A single 4f electron sits among three ligands in a plane, modelled as point charges. The part of their field that repeats six times around the axis, $B_{66}$, couples two states with strength $|v|$ and so shifts a level. The spin–orbit constant $\zeta$ is varied freely.

Match the green curve's left end, middle and right end to these causes:

- **P:** the gap between the coupled levels grows in proportion to $\zeta$.
- **Q:** the gap and the make-up of the coupled levels have both nearly settled.
- **R:** the coupled levels almost coincide.

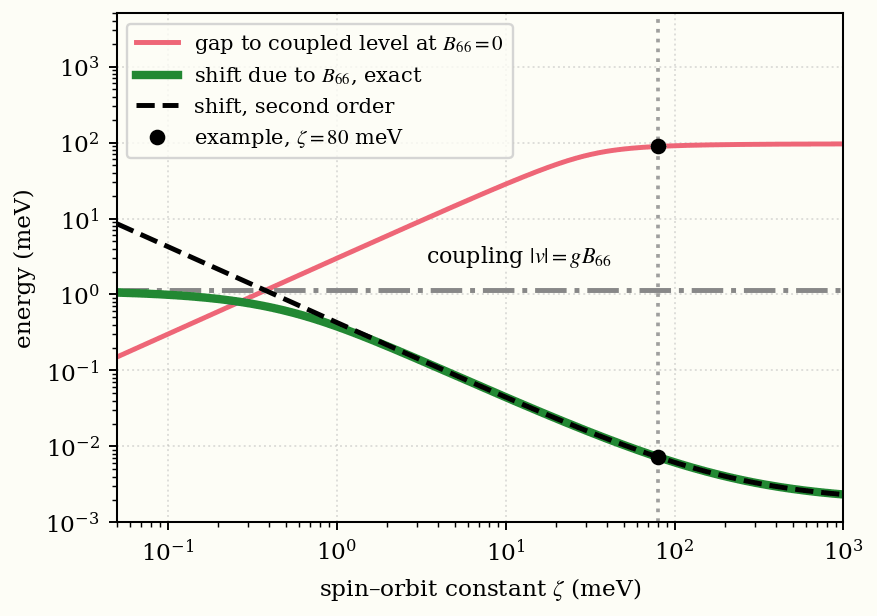

**Reasoning.** The left end is R: green meets the grey line, so the shift is nearly the whole coupling. The middle is P: salmon climbs one decade per decade while green falls equally fast, as $|v|^2/\text{gap}$ should.

The right end is Q. A steady gap alone is not enough: beyond the dots salmon is almost flat, yet green falls threefold. Spin–orbit coupling spreads the partner state over two levels, one much farther away; the nearer one's share must settle too.

The changeover lies near the $\zeta$ where salmon crosses grey, about two hundred times below the example's. At the example, $|v|^2/\text{gap}\approx1.1^2/90\approx0.013$ meV; the spreading brings the lower dot to roughly half that.

So $B_{66}$ is negligible at the dot. In a real complex it can be much larger, moving the changeover right.